Jellium coupling constant and the identity λ = μ

Jellium replaces the ions of a metal by a uniform, deformable positive fluid. This page derives its electron-phonon coupling constant λ and its Coulomb parameter μ, shows that they are equal, and evaluates them at the density of sodium.

Conventions and premises

• e² stands for q_e²/(4πε₀), where q_e is the elementary charge, so the formulas have their Gaussian form.
• The volume is V. The electron density is n, the ion density is n_i = n/Z, and an ion has charge Ze and mass M.
• The electrons are plane waves of free-electron mass m at zero temperature. N_F is the density of states at the Fermi level per spin and per volume.
• The electrons follow the ions instantaneously and screen them with the static Thomas-Fermi function ε(q) = 1 + k_TF²/q².
• The ions interact through the screened electrostatic potential alone, and their motion is harmonic.
• ⟨…⟩ is the average over pairs of states k and k + q that both lie on the Fermi sphere.

The two constants are defined by

λ = N_F V ⟨2|g_q|²/(ħω_q)⟩
μ = N_F ⟨4πe²/(q² ε(q))⟩

Here g_q is the screened matrix element for absorbing or emitting one phonon. Its square carries a factor 1/V, which the V in λ removes.

PROBLEM 1. One parameter for the electrons

Find N_F and k_TF, and express a = k_TF/(2k_F) through r_s. The length r_s a₀ is the radius of a sphere that holds one electron on average, and a₀ = ħ²/(m e²) is the Bohr radius.

Solution

One spin direction has density k_F³/(6π²), and the Fermi energy is ħ²k_F²/(2m). Dividing the derivatives of the two with respect to k_F gives

N_F = m k_F/(2π²ħ²)

A weak, slowly varying potential φ lowers the energy of an electron by eφ. At a fixed chemical potential the electron density then rises by 2N_F eφ, where the 2 counts the spins. With an added charge density ρ, Poisson's equation for one Fourier component becomes

q²φ = 4πρ − 8πe²N_F φ

Hence φ = 4πρ/(q² + k_TF²), which is 4πρ/(q² ε(q)) with

k_TF² = 8πe²N_F = 4k_F/(πa₀)

The definition of r_s gives n = 3/(4π r_s³ a₀³), and k_F = (3π²n)^(1/3) turns this into k_F a₀ = (9π/4)^(1/3)/r_s. Therefore

a² = k_TF²/(4k_F²) = 1/(π k_F a₀) = (4/(9π))^(1/3) r_s/π

The square of a is proportional to r_s.

PROBLEM 2. The phonon frequency

Find the frequency ω_q of a longitudinal wave in the ion fluid.

Solution

Let the ions be displaced by u(x) = A cos(qx) along x. Their density changes by

δn_i = −n_i du/dx = n_i A q sin(qx)

The screened potential of this charge is φ = 4πZe δn_i/(q² ε(q)). The force on one ion is

−Ze dφ/dx = −(4πn_i Z²e²/ε(q)) u

This is a spring force. Equating it to −Mω_q² u gives

ω_q² = Ω²/ε(q), with Ω² = 4πn_i Z²e²/M

Ω is the plasma frequency of the bare ions. Screening divides its square by ε(q).

A transverse displacement has zero divergence. It produces no charge and so does not couple to the electrons in this model. The longitudinal branch therefore carries all of λ.

PROBLEM 3. The vertex

Derive g_q and show that

2|g_q|²/(ħω_q) = 4πe²/(V q² ε(q))

Solution

The quantised longitudinal displacement of N = n_i V ions is

u(r) = Σ_q i (q/|q|) √(ħ/(2n_i V M ω_q)) (b_q + b†_−q) exp(iq·r)

The factor i makes u Hermitian, because q/|q| changes sign with q. The density change −n_i ∇·u then has the Fourier amplitude

n_i q √(ħ/(2n_i V M ω_q)) (b_q + b†_−q)

An electron has the potential energy −eφ in the screened potential of this charge. The operator exp(iq·r) has matrix element 1 between the plane waves k and k + q, so

g_q = −(4πZe²n_i/(q ε(q))) √(ħ/(2n_i V M ω_q))

Squaring and multiplying by 2/(ħω_q) gives

2|g_q|²/(ħω_q) = (4πZe²)² n_i/(V M ω_q² q² ε(q)²)
= (4πe²/(V q² ε(q))) · Ω²/(ε(q) ω_q²)

By Problem 2 the last factor equals 1, which proves the claim.

The mass appears twice. A heavier ion has a smaller zero-point amplitude, which reduces |g_q|², and a lower frequency, which raises 1/ω_q. At fixed q, |g_q|² scales as M^(−1/2) and 1/ω_q as M^(1/2), so the product is independent of M.

PROBLEM 4. The average over the Fermi sphere

Show that λ = μ, and evaluate both as a function of a.

Solution

Insert the result of Problem 3 into the definition of λ. The volume cancels, and what remains is the definition of μ:

λ = N_F ⟨4πe²/(q² ε(q))⟩ = μ

For the average, let θ be the angle between the initial and final wave vectors, both of length k_F. Then q² = 2k_F²(1 − cos θ), and differentiation gives q dq = k_F² sin θ dθ. The isotropic weight ½ sin θ dθ becomes q dq/(2k_F²), with q running from 0 to 2k_F.

Problem 1 gives 4πe²N_F = k_TF²/2, and q² ε(q) = q² + k_TF². Hence

λ = (k_TF²/2) · (1/(2k_F²)) ∫₀^(2k_F) q dq/(q² + k_TF²)
= (k_TF²/(8k_F²)) ln(1 + 4k_F²/k_TF²)

In terms of a this is

λ = μ = (a²/2) ln(1 + 1/a²)

Since a² depends on r_s alone, neither M nor Z enters at a fixed electron density.

PROBLEM 5. Bound, trend and meaning

(a) Show that λ < 1/2 and that λ grows with r_s.
(b) Show what λ = μ says about the total interaction between two electrons.

Solution

(a) Put x = a², so that λ = (x/2) ln(1 + 1/x). For every y > 0, ln(1 + y) < y. With y = 1/x this gives λ < 1/2. As x → ∞ the product x ln(1 + 1/x) tends to 1, so 1/2 is the limit of λ at large r_s within the formula.

The slope is

dλ/dx = ½ [ln(1 + 1/x) − 1/(1 + x)]

The logarithm is the integral of 1/t from x to x + 1. On that interval 1/t exceeds 1/(1 + x) except at the upper end, so the bracket is positive. Since x is proportional to r_s, a more dilute jellium has a larger λ.

(b) Let two electrons exchange one phonon while the energy ħω passes between them. Second-order perturbation theory adds the two time orders:

|g_q|² [1/(ħω − ħω_q) − 1/(ħω + ħω_q)] = (2|g_q|²/(ħω_q)) · ω_q²/(ω² − ω_q²)

Write v_q = 4πe²/(V q² ε(q)) for the screened Coulomb matrix element. By Problem 3 the prefactor is this same v_q, and the sum of both interactions is

v_q + v_q ω_q²/(ω² − ω_q²) = v_q ω²/(ω² − ω_q²)

At ω = 0 the phonon part is −v_q and cancels the Coulomb repulsion at each q. Averaged over the Fermi sphere and multiplied by N_F V, this cancellation reads μ − λ = 0. For 0 < ω < ω_q the sum is negative, so the model has a net attraction at these frequencies although λ does not exceed μ.

PROBLEM 6. Jellium at the density of sodium

Take r_s = 3.93, Z = 1 and M = 22.99 amu.

(a) Find λ and μ.
(b) Find the phonon energy at q = 2k_F, and state what changes if M is doubled.
(c) Find the wave number q_h below which half of λ is collected.
(d) Compare with a model metal line, treated as jellium with an assumed r_s of 2.5.

Solution

(a) The formulas of Problem 1 give

n = 2.65 × 10²² cm⁻³
k_F = 9.23 nm⁻¹
k_TF = 14.9 nm⁻¹
a² = 0.652

With ln(1 + 1/a²) = 0.930, Problem 4 gives

λ = μ = 0.303

This lies below 1/2, as Problem 5 requires. It is a property of jellium at this density, derived without the crystal structure of the metal.

(b) At q = 2k_F the screening function is ε = 1 + a², so

ħω = ħΩ/√(1 + a²) = 23.0 meV

Doubling M divides this energy by √2, which gives 16.3 meV. The coupling constant stays at 0.303, as a direct average of 2|g_q|²/(ħω_q) with the doubled mass confirms.

(c) Replace the upper limit 2k_F of the integral in Problem 4 by q_h = 2k_F y. The logarithm becomes ln(1 + y²/a²), and it must equal half of ln(1 + 1/a²). Hence

1 + y²/a² = √(1 + 1/a²)
y = a √(√(1 + 1/a²) − 1) = 0.621

The wave number is q_h = 11.5 nm⁻¹. Screening keeps the integrand finite as q → 0, and the weight q dq suppresses small q.

(d) For the model line a² = 0.415 and λ = μ = 0.254. The line is denser than jellium at the sodium density, and its λ is smaller, in agreement with the trend in Problem 5.

The plot below shows λ = μ as a function of r_s, with the model line at r_s = 2.5 and the sodium density at r_s = 3.93 marked. The curve rises throughout and approaches the limit 1/2 from below at large r_s. No ion mass or charge needs to be specified, because λ depends on r_s alone.

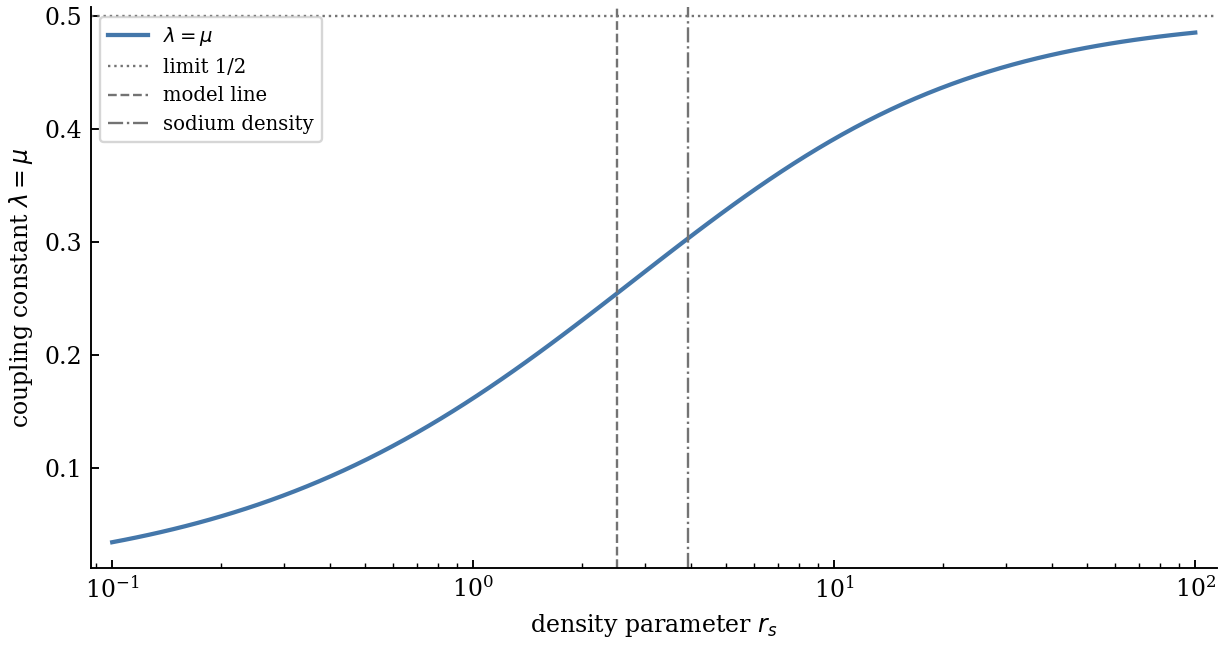

